A crystal ridge with a round top (radius 20 nm) grows into amorphous material. In this model, speed falls smoothly from the (001) top orientation, $v_{001}$, to the slowest one, {111}, $v_{111}$. Take a hypothetical crystal whose speed ratio lies halfway between the gridlines 1/2 and 2/3. What does its top become if growth never stops?

A. It stays smooth.  
B. It becomes a {111} roof, since the slowest faces win.  
C. It becomes pointed, with sides settling below 30°.  
D. It becomes pointed, with sides settling between 30° and 45°.

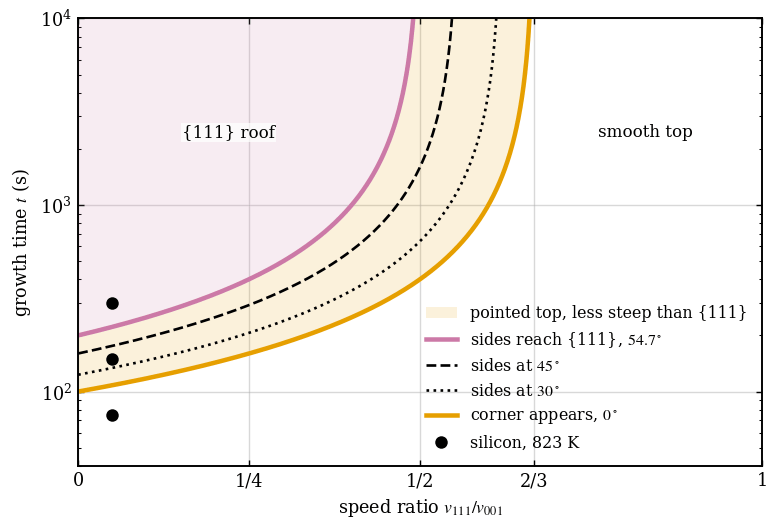

**Answer: D.** Go straight up at that ratio, 7/12. You cross the dotted curve, but the dashed one has already left the plot further left. It turns vertical at 5/9, so waiting longer won't help.

- **A fails:** the path crosses the solid orange curve, where a corner forms.
- **B fails:** slow faces win only if their meeting point also rises slowly. Faces tilted by $\varphi$ with speed $V$ meet at a point rising at $V/\cos\varphi$. For {111} this is $\sqrt3\times\tfrac{7}{12}\,v_{001}\approx1.01\,v_{001}$, faster than the flat top itself. Intermediate faces do better, and the assumed speed law sets which ones.
- **C fails:** crossing the dotted curve means the sides have already passed 30°.